\section*{Least total loss of a fixed-angle waveguide bend}

\textbf{Conventions.} A waveguide of constant cross-section follows a circular arc of radius $R>0$ and fixed angle $\theta>0$ (in radians). Length is counted along the arc of radius $R$. Guided power decays in one mode, and the two ends of the arc add no loss. The loss per length, in decibels per unit length, is
\begin{equation}
a(R)=a_0+K e^{-cR},\qquad a_0,\;K,\;c>0, \label{eq:model}
\end{equation}
where $a_0$ is the loss of the straight guide and $K e^{-cR}$ is the bend loss. The constants $a_0$, $K$ and $c$ do not depend on $R$. The symbol $\ln$ is the natural logarithm, and $e$ is its base.

\subsection*{Problem 1: Total loss of the arc}
Show that decibel losses add along the arc, find the total loss $A(R)$, and write it with one dimensionless parameter.

\textbf{Solution.} On an arc of constant radius the power obeys $dP/ds=-\gamma P$ with constant $\gamma$, so $P(s)=P(0)e^{-\gamma s}$. After a length $s$ the loss in decibels is
\begin{equation}
10\log_{10}\frac{P(0)}{P(s)}=\frac{10}{\ln 10}\,\gamma s .
\end{equation}
It is proportional to $s$, and the factor $10\gamma/\ln 10$ is the loss per length $a(R)$. The arc has length $\theta R$, hence
\begin{equation}
A(R)=\theta R\left(a_0+K e^{-cR}\right). \label{eq:total}
\end{equation}
With $x=cR$ and $\rho=a_0/K$ this becomes
\begin{equation}
A=\frac{\theta K}{c}\,F(x),\qquad F(x)=x\left(\rho+e^{-x}\right). \label{eq:F}
\end{equation}
The prefactor does not depend on $R$, so $A$ and $F$ have their extrema at the same radii. The angle scales the loss and leaves these radii unchanged. Further, $F\to0$ for $x\to0$, because the arc length vanishes, and $F\to\infty$ for $x\to\infty$, because $F>\rho x$.

\subsection*{Problem 2: Number and kind of the stationary points}
Find the condition on $\rho$ under which $F$ has a local minimum at some $x>0$.

\textbf{Solution.} Differentiation gives
\begin{equation}
F'(x)=\rho-g(x),\qquad g(x)=(x-1)e^{-x}. \label{eq:stat}
\end{equation}
The stationary points are the solutions of $g(x)=\rho$. Since
\begin{equation}
g'(x)=(2-x)e^{-x},
\end{equation}
$g$ rises strictly for $x<2$ and falls strictly for $x>2$. Its greatest value is $g(2)=e^{-2}$. It is zero at $x=1$, negative below, and tends to zero from above for $x\to\infty$. Three cases follow.

\begin{itemize}
\item If $\rho>e^{-2}$, then $F'>0$ everywhere and no stationary point exists.
\item If $\rho=e^{-2}$, then $F'=0$ at $x=2$ and $F'>0$ elsewhere. The point is an inflection, and $F$ still rises strictly.
\item If $\rho<e^{-2}$, there are two stationary points $x_-$ and $x_+$ with $1<x_-<2<x_+$.
\end{itemize}

In the third case $F'$ is positive on $(0,x_-)$, negative on $(x_-,x_+)$ and positive above $x_+$. Thus $x_-$ is a local maximum and $x_+$ a local minimum. The second derivative agrees:
\begin{equation}
F''(x)=(x-2)e^{-x}, \label{eq:second}
\end{equation}
which is negative at $x_-$ and positive at $x_+$. A local minimum at positive radius therefore exists if and only if
\begin{equation}
\frac{a_0}{K}<e^{-2}. \label{eq:exist}
\end{equation}

\subsection*{Problem 3: The radius in closed form}
Let $\rho<e^{-2}$. Express $x_+$ by the lower Lambert branch $W_{-1}$.

\textbf{Solution.} The function $w e^{w}$ has the derivative $(1+w)e^{w}$, which is negative for $w<-1$. As $w$ runs from $-\infty$ to $-1$, the function falls strictly from $0$ to $-1/e$. Its inverse on this interval is $W_{-1}(z)$, defined for $-1/e\le z<0$ and with values $W_{-1}(z)\le-1$.

Put $w=1-x$ into $(x-1)e^{-x}=\rho$. Then $x-1=-w$ and $e^{-x}=e^{w-1}$, so
\begin{equation}
-w\,e^{w-1}=\rho
\quad\Longleftrightarrow\quad
w e^{w}=-e\rho .
\end{equation}
The condition $0<\rho<e^{-2}$ gives $-1/e<-e\rho<0$, which lies in the domain of $W_{-1}$. The minimum has $x_+>2$, hence $w<-1$, and this selects the lower branch. With $R_*=x_+/c$,
\begin{equation}
R_*=\frac{1-W_{-1}\!\left(-e\,a_0/K\right)}{c}. \label{eq:result}
\end{equation}
The other solution, $x_-$, has $-1<w<0$. It belongs to the upper branch and is the local maximum.

\subsection*{Problem 4: Loss at the minimum}
Find $A(R_*)$ and the share of the bend loss in it.

\textbf{Solution.} At $x_+$ the stationary condition reads $a_0=(x_+-1)K e^{-x_+}$. The loss per length is then
\begin{equation}
a(R_*)=(x_+-1)K e^{-x_+}+K e^{-x_+}=x_+K e^{-x_+}.
\end{equation}
The bend loss is the fraction $1/x_+$ of this sum, and the straight loss is the fraction $(x_+-1)/x_+$. Hence
\begin{equation}
A(R_*)=\theta a_0R_*\,\frac{x_+}{x_+-1}. \label{eq:Amin}
\end{equation}
Because $x_+>2$, the bend share is less than one half, and the total is less than twice the straight loss of the same arc length.

\subsection*{Problem 5: From local minimum to least loss}
A layout permits the radii $R\ge R_{\min}>0$. For $\rho<e^{-2}$, decide which permitted radius has the least total loss.

\textbf{Solution.} By Problem 2, $F$ rises continuously and strictly from $0$ at $x=0$ to $F(x_-)$, and $F(x_-)>F(x_+)>0$. There is therefore exactly one $x_c$ in $(0,x_-)$ with
\begin{equation}
x_c\left(\rho+e^{-x_c}\right)=F(x_+)=x_+^2e^{-x_+}. \label{eq:cross}
\end{equation}
For $x<x_c$ the loss is below its value at $x_+$. For $x>x_c$ and $x\ne x_+$ it is above that value: $F$ first rises to $F(x_-)$, then falls to $F(x_+)$, then rises again. With $R_c=x_c/c$ the answer is as follows.

\begin{itemize}
\item If $R_{\min}<R_c$, the least loss is at $R_{\min}$.
\item If $R_{\min}=R_c$, the radii $R_{\min}$ and $R_*$ share the least loss.
\item If $R_c<R_{\min}\le R_*$, the least loss is at $R_*$.
\item If $R_{\min}>R_*$, the least loss is at $R_{\min}$.
\end{itemize}

Without a lower limit the loss comes arbitrarily close to zero as $R\to0$. This is the trivial limit of vanishing arc length in the model (\ref{eq:model}). For $\rho\ge e^{-2}$ the loss rises strictly with $R$, and $R_{\min}$ has the least loss.

\subsection*{Problem 6: Evaluation with logarithms}
Let $\ell=\ln(K/a_0)>2$. Show that the iteration
\begin{equation}
x_{n+1}=\ell+\ln(x_n-1),\qquad x_0=\ell, \label{eq:iter}
\end{equation}
converges to $x_+$, and bound its error.

\textbf{Solution.} The logarithm of $(x-1)e^{-x}=\rho$ is $x=\ell+\ln(x-1)$, so $x_+$ is a fixed point. Since $x_+>2$, the term $\ln(x_+-1)$ is positive and $2<\ell<x_+$.

Suppose $2<x_n<x_+$. The logarithm is increasing, so $x_{n+1}<x_+$. On $(2,x_+)$ we have $g(x_n)>\rho$, that is, $\ln(x_n-1)-x_n>-\ell$, which says $x_{n+1}>x_n$. The sequence thus rises and is bounded by $x_+$. Its limit is a fixed point above 2, and $x_+$ is the one such point.

For the error $\varepsilon_n=x_+-x_n$ the mean value theorem gives
\begin{equation}
\varepsilon_{n+1}=\ln(x_+-1)-\ln(x_n-1)=\frac{\varepsilon_n}{\xi-1}
\le\frac{\varepsilon_n}{\ell-1},
\end{equation}
with $\xi$ between $x_n$ and $x_+$, hence $\xi>\ell$. Insert $\varepsilon_n=\varepsilon_{n+1}+x_{n+1}-x_n$ and solve for $\varepsilon_{n+1}$:
\begin{equation}
0<\varepsilon_{n+1}\le\frac{x_{n+1}-x_n}{\ell-2}. \label{eq:bound}
\end{equation}

\subsection*{Problem 7: Changes of radius and of straight loss}
(a) Find the ratio of the loss at $R=(1+\delta)R_*$, with $\delta>-1$, to the loss at $R_*$. (b) Find how $R_*$ responds to a small change of $a_0$ at constant $K$ and $c$.

\textbf{Solution.} (a) Put $\rho=(x_+-1)e^{-x_+}$ into $F$ and divide by $F(x_+)=x_+^2e^{-x_+}$:
\begin{equation}
\frac{A\big((1+\delta)R_*\big)}{A(R_*)}
=\frac{1+\delta}{x_+}\left(x_+-1+e^{-x_+\delta}\right). \label{eq:ratio}
\end{equation}
The expansion in $\delta$ is
\begin{equation}
\frac{A\big((1+\delta)R_*\big)}{A(R_*)}=1+\frac{x_+-2}{2}\,\delta^2+O(\delta^3).
\end{equation}
The linear term vanishes, as it must at a stationary point. The quadratic coefficient is positive because $x_+>2$.

(b) Differentiate $\ln\rho=\ln(x_+-1)-x_+$:
\begin{equation}
\frac{d\ln\rho}{dx_+}=\frac{1}{x_+-1}-1=-\frac{x_+-2}{x_+-1}.
\end{equation}
At constant $K$, $d\ln\rho=d\ln a_0$, so
\begin{equation}
\frac{dR_*}{d\ln a_0}=-\frac{1}{c}\,\frac{x_+-1}{x_+-2}<0. \label{eq:sens}
\end{equation}
A lower straight loss moves the minimum to a larger radius.

\subsection*{Problem 8: Quarter turn of a wide silicon strip}
A wide silicon strip has a straight loss $a_0=0.2$ dB/cm and makes a quarter turn, $\theta=\pi/2$. Its bend loss is modelled with the assumed parameters $K=3000$ dB/cm and $c=0.8\ \mu\mathrm{m}^{-1}$. The layout permits radii from $R_{\min}=5\ \mu$m upward. Find the radius of least total loss and that loss. Then find the effect of a fractional radius change $\delta=\pm 0.2$ and of halving the straight loss.

\textbf{Solution.} \emph{Existence.} Condition (\ref{eq:exist}) requires $a_0<K e^{-2}=406$ dB/cm. The given straight loss satisfies it.

\emph{Radius.} Here $\ell=\ln(K/a_0)=9.6158$. The iteration (\ref{eq:iter}) gives
\begin{equation}
x_1=11.769,\quad x_2=11.993,\quad x_3=12.013,\quad x_4=12.015.
\end{equation}
By (\ref{eq:bound}), the radius $x_4/c$ lies below $R_*$ by at most 0.31 nm. The closed form uses $W_{-1}(-e a_0/K)=-11.015$, so $x_+=12.015$ and
\begin{equation}
R_*=\frac{1-W_{-1}(-e a_0/K)}{c}=15.02\ \mu\mathrm{m}.
\end{equation}

\emph{Least loss.} Equation (\ref{eq:cross}) gives $R_c=1.09$ nm. Since $R_c<R_{\min}<R_*$, the third case of Problem 5 applies, and $R_*$ has the least total loss of all permitted radii. From (\ref{eq:Amin}), in thousandths of a decibel (mdB),
\begin{equation}
A(R_*)=\frac{\pi}{2}\,a_0R_*\,\frac{x_+}{x_+-1}=0.515\ \mathrm{mdB}.
\end{equation}
The bend loss contributes the share $1/x_+$, which is 8.32 per cent.

\emph{Changed radius.} Equations (\ref{eq:total}) and (\ref{eq:ratio}) give the following values for the model strip.

\begin{center}
\begin{tabular}{lrrr}
Choice & $R$ ($\mu$m) & $A$ (mdB) & $A/A(R_*)$\\
\hline
$R_{\min}$ & 5 & 43.3 & 84.2\\
$(1-|\delta|)R_*$ & 12.0 & 0.756 & 1.47\\
$R_*$ & 15.0 & 0.515 & 1\\
$(1+|\delta|)R_*$ & 18.0 & 0.571 & 1.11
\end{tabular}
\end{center}

For this strip the reduction of the radius costs more loss than the equal enlargement.

The plot below shows the total loss of the quarter turn and its straight and bend parts against the radius, for $a_0=0.2$ dB/cm, $K=3000$ dB/cm and $c=0.8\ \mu\mathrm{m}^{-1}$. The minimum at $R_*$ lies to the right of the crossing of the two parts, where the straight loss already dominates. The total climbs steeply towards smaller radii, where the bend part takes over, and only gently towards larger ones.

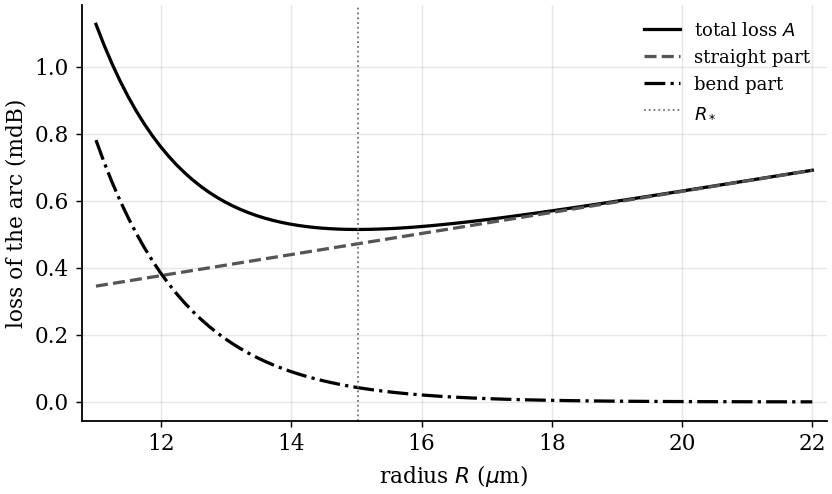

\emph{Halved straight loss.} With $a_0/2$ in place of $a_0$ and the same $K$ and $c$, equation (\ref{eq:result}) gives $R_*=15.97\ \mu$m. The minimum moves to a larger radius, with the sign required by (\ref{eq:sens}).